# Closure stiffness of a wavy wafer at any ratio of wavelength to thickness

**Question.** I want to bond two glass wafers directly, each 500 µm thick. Without stress, the gap between them is wavy, with a wavelength of 5 mm and an amplitude of 0.5 µm. I could treat each wafer as a thin plate or as a half-space, but I would like one formula that contains both. How much elastic energy per area does it take to close the gap? Please derive it in two independent ways, so that I can check one against the other, and say what each way assumes.

## Answer

Let the gap vary as $A\cos kx$ about its mean, with $k=2\pi/\lambda$. A rigid approach of the wafers removes the mean without strain. For a wafer of thickness $h$, Young's modulus $E$ and Poisson's ratio $\nu$, put $q=kh$. The amplitude of normal stress per amplitude of normal displacement at the bonding face is

$$S=\frac{E\,k}{2(1-\nu^2)}\,\Phi(q),\qquad \Phi(q)=\frac{\sinh^2 q-q^2}{\sinh q\cosh q+q},$$

and closing the gap between wafers 1 and 2 costs, per area,

$$U=\frac{A^2}{4}\,\frac{S_1S_2}{S_1+S_2}.$$

Each wafer has its own $E$, $\nu$ and $h$ in $S_i$; both share $k$.

**Conventions.** The strain is plane, in the $x$–$y$ plane, and $y$ points out of the wafer at its bonding face. Tension is positive. The back face carries no traction, and the bonding face carries no shear. I write

$$u_x=u(y)\sin kx,\quad u_y=v(y)\cos kx,\quad \sigma_{yy}=N(y)\cos kx,\quad \sigma_{xy}=T(y)\sin kx,$$

and $E'=E/(1-\nu^2)$. The shear modulus is $\mu=E/[2(1+\nu)]=E'(1-\nu)/2$. Thus $S=N/v$ at the bonding face. Reversing both signs turns a pull into a pressure and leaves $S$ unchanged.

## Route 1: stress function and balance of forces

**Stresses.** Put the back face at $y=0$ and the bonding face at $y=h$. Take the Airy function $\phi=f(\eta)\cos kx$ with $\eta=ky$, so that

$$\sigma_{xx}=\phi_{yy}=k^2f''\cos kx,\quad \sigma_{yy}=\phi_{xx}=-k^2f\cos kx,\quad \sigma_{xy}=-\phi_{xy}=k^2f'\sin kx.$$

These satisfy equilibrium. Compatibility requires $\nabla^4\phi=0$, which is $f''''-2f''+f=0$. A free back face means $f(0)=f'(0)=0$, which leaves

$$f=a(\eta\cosh\eta-\sinh\eta)+b\,\eta\sinh\eta .$$

Its first derivative is $f'=a\,\eta\sinh\eta+b(\sinh\eta+\eta\cosh\eta)$. Write $s=\sinh q$ and $c=\cosh q$. Zero shear at $\eta=q$ is met by

$$a=C(s+qc),\qquad b=-C\,qs,$$

with $C$ a free factor. Then

$$f(q)=C\left[(qc+s)(qc-s)-q^2s^2\right]=C(q^2-s^2),$$

where $c^2-s^2=1$ was used. The normal stress amplitude at the bonding face is therefore $N=Ck^2(s^2-q^2)$.

**Displacement.** Hooke's law in plane strain gives

$$\partial_xu_x=\frac{1}{E'}\left(\sigma_{xx}-\frac{\nu}{1-\nu}\sigma_{yy}\right)
\;\Rightarrow\; u=\frac{k}{E'}\left(f''+\frac{\nu}{1-\nu}f\right).$$

The shear strain gives $du/dy-kv=T/\mu$. At the bonding face both $T$ and $f'$ vanish, so

$$v=\frac1k\frac{du}{dy}=\frac{k}{E'}f'''(q).$$

The third derivative is $f'''=a(2\cosh\eta+\eta\sinh\eta)+b(3\sinh\eta+\eta\cosh\eta)$. Subtracting $f'(q)=0$ from it leaves

$$f'''(q)=2ac+2bs=2C\left[sc+q(c^2-s^2)\right]=2C(sc+q).$$

Hence

$$S=\frac Nv=\frac{E'k}{2}\,\frac{s^2-q^2}{sc+q}.$$

**Closure.** Let $V_1$ and $V_2$ be the outward displacement amplitudes of the two bonding faces. Contact requires $V_1+V_2=A$. The faces exert equal and opposite tractions on each other, so both carry the same normal stress amplitude $N_0=S_1V_1=S_2V_2$. Therefore

$$\frac{N_0}{S_1}+\frac{N_0}{S_2}=A\;\Rightarrow\; N_0=A\,\frac{S_1S_2}{S_1+S_2}.$$

Raise the tractions slowly from zero to these values. In a linear body the work is half the final traction times the displacement. The mean of $\cos^2kx$ is $1/2$, so the work per area is $U=N_0A/4$, which is the stated energy.

## Route 2: displacements, mirror symmetry and least energy

**Two symmetric problems.** Now put $y=0$ at the mid-plane, so the faces lie at $y=\pm h/2$. A stress amplitude $N_0$ on the bonding face alone is the sum of two loadings:

- *bending*: $\sigma_{yy}$ has amplitude $+N_0/2$ on the bonding face and $-N_0/2$ on the back;
- *squeezing or stretching*: $\sigma_{yy}$ has amplitude $+N_0/2$ on both faces.

Both can be solved together. Let $\zeta=ky$, $\theta=q/2$, and

$$(P,Q)=\begin{cases}(\cosh\zeta,\ \sinh\zeta),&\varepsilon=+1\ \text{(bending)}\\(\sinh\zeta,\ \cosh\zeta),&\varepsilon=-1\ \text{(squeezing)}\end{cases}$$

Then $P'=Q$, $Q'=P$ and $P^2-Q^2=\varepsilon$, with primes for $d/d\zeta$.

**Displacements.** With the dilatation $e=\nabla\cdot\mathbf u$, Navier's equation reads

$$\nabla^2\mathbf u+\frac{1}{1-2\nu}\nabla e=0.$$

Its divergence gives $\nabla^2e=0$, so the solution of the required parity is $e=e_0Q\cos kx$. The $y$ component becomes

$$v''-v=-\frac{e_0}{k(1-2\nu)}P.$$

Since $(\zeta Q)''-\zeta Q=2P$, its solution is

$$v=FP+B\zeta Q,\qquad e_0=-2(1-2\nu)kB.$$

The definition of $e$ reads $k(u+v')=e_0Q$, from which

$$u=-\left[(F+(3-4\nu)B)Q+B\zeta P\right].$$

This gives $u''-u=-2BQ$, which is the $x$ component of Navier's equation.

**Face conditions.** The shear amplitude is

$$T=\mu k(u'-v)=-2\mu k\left[(F+2(1-\nu)B)P+B\zeta Q\right].$$

By parity it vanishes on both faces if it vanishes at $\zeta=\theta$. With $P$ and $Q$ now taken at $\theta$, this requires

$$F=-B\left[2(1-\nu)+\theta Q/P\right],\qquad\text{so}\qquad v(\theta)=-2(1-\nu)BP.$$

From $\sigma_{yy}=\lambda_Le+2\mu\,\partial_yu_y$ with the Lamé constant $\lambda_L=2\mu\nu/(1-2\nu)$,

$$\frac{N(\theta)}{2\mu k}=(F+(1-2\nu)B)Q+B\theta P=-B\,\frac{PQ-\varepsilon\theta}{P}.$$

The stiffness of each symmetric problem is the ratio $N/v$. With $\mu/(1-\nu)=E'/2$, $2PQ=\sinh q$ and $2P^2=\cosh q+\varepsilon$, it is

$$K_\varepsilon=\frac{E'k}{2}\,\frac{PQ-\varepsilon\theta}{P^2}=\frac{E'k}{2}\,\frac{\sinh q-\varepsilon q}{\cosh q+\varepsilon}.$$

**Superposition.** The stresses on the back face cancel. The displacements of the bonding face add up to $N_0/(2K_+)+N_0/(2K_-)$, so

$$\frac1S=\frac{1}{E'k}\left[\frac{\cosh q+1}{\sinh q-q}+\frac{\cosh q-1}{\sinh q+q}\right]=\frac{2}{E'k}\,\frac{\sinh q\cosh q+q}{\sinh^2q-q^2}.$$

This is the same $S$ as in Route 1.

**Closure.** A wafer whose bonding face is displaced by $V\cos kx$ stores $SV^2/4$ per area. With contact imposed, the pair stores

$$U(V_1)=\tfrac14\left[S_1V_1^2+S_2(A-V_1)^2\right].$$

Equilibrium is the minimum of this energy. It lies at $V_1=AS_2/(S_1+S_2)$, since $U''=(S_1+S_2)/2>0$. Inserting this $V_1$ gives

$$U=\frac{A^2}{4}\,\frac{S_1S_2^2+S_2S_1^2}{(S_1+S_2)^2}=\frac{A^2}{4}\,\frac{S_1S_2}{S_1+S_2}.$$

## What each route assumes

**Both routes** assume:

- linear, isotropic elasticity with uniform moduli in each wafer;
- plane strain, and a lateral extent of many wavelengths, so that edges do not enter;
- small slopes, $kA\ll1$, so that the conditions may be imposed on flat faces;
- free back faces and a bonding interface without shear traction;
- contact everywhere, with zero mean stress. The interface then carries tension over half of each period.

For two identical wafers the shear condition costs nothing. The closed state is mirror-symmetric about the interface, so the tangential displacements of the two faces agree. An interface that forbids slip has the same solution.

**Route 1** takes the stresses as unknowns and needs compatibility to guarantee that displacements exist. Its closure step uses the equality of tractions and the work done by them.

**Route 2** takes the displacements as unknowns, so compatibility is built in. It divides by $1-2\nu$ and so needs $\nu<1/2$. It also uses the mirror symmetry of the slab about its mid-plane. Its closure step uses the principle of least potential energy, and the equality of tractions follows from it as $S_1V_1=S_2V_2$.

## The two limits and your wafers

For small $q$, the numerator of $\Phi$ is $q^4/3+2q^6/45+\dots$ and the denominator is $2q+2q^3/3+\dots$, so

$$\Phi=\frac{q^3}{6}\left(1-\frac{q^2}{5}+\dots\right),\qquad S\to\frac{E'h^3}{12}\,k^4 .$$

This is the bending stiffness of a thin plate. For large $q$, $\Phi\to1$ and $S\to E'k/2$, the half-space value.

The scaled stiffness $\Phi=S/(E'k/2)$ is plotted against $q=kh$, the only parameter on which it depends. The full formula follows the thin-plate limit at small $q$ and levels off at the half-space value at large $q$; around $q=$ 1.82, where the two limits cross, it lies clearly below both. The vertical line marks your wafers, which lie on the thin-plate side of this crossing.

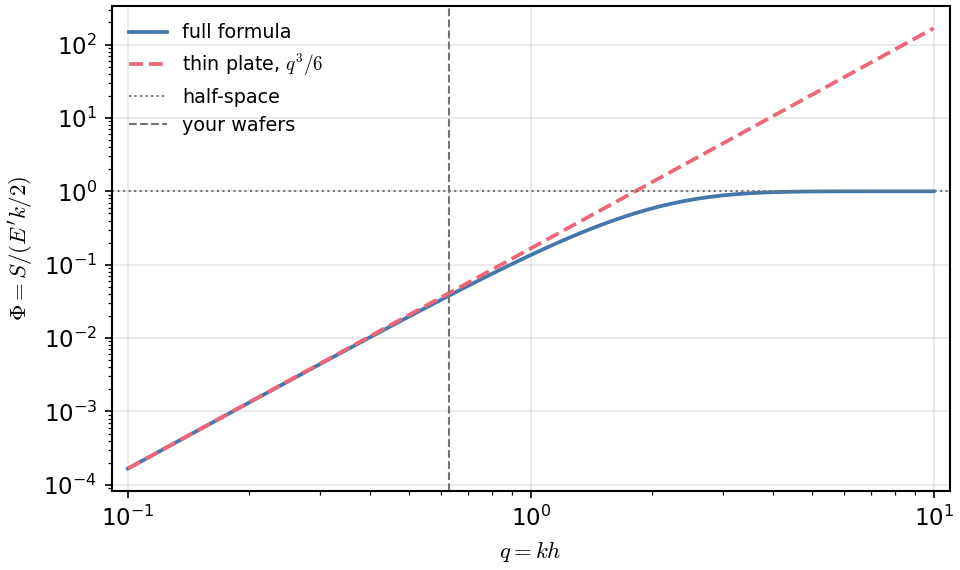

For your geometry, $q=$ 0.628. I use a model glass with an assumed Young's modulus of 70 GPa and an assumed Poisson's ratio of 0.2; the results below are those of this model. The slope measure $kA$ is 6.28 × 10⁻⁴.

| Description of one wafer | $S$ in MPa/µm |
|---|---|
| Full formula | 1.75 |
| Thin plate | 1.89 |
| Half-space | 45.8 |

The thin-plate value is too high by 8.4 percent, and the half-space value is too high by a factor of 26.2.

For two identical wafers $U=A^2S/8$. Your amplitude of 0.5 µm then costs 0.0546 J/m². If closing the interface releases an assumed adhesion energy $w$ of 0.1 J/m², the closed state has less energy than the separated wafers as long as $U<w$, that is, for

$$A<\sqrt{8w/S}.$$

In this model the bound is 0.677 µm, and your gap lies below it.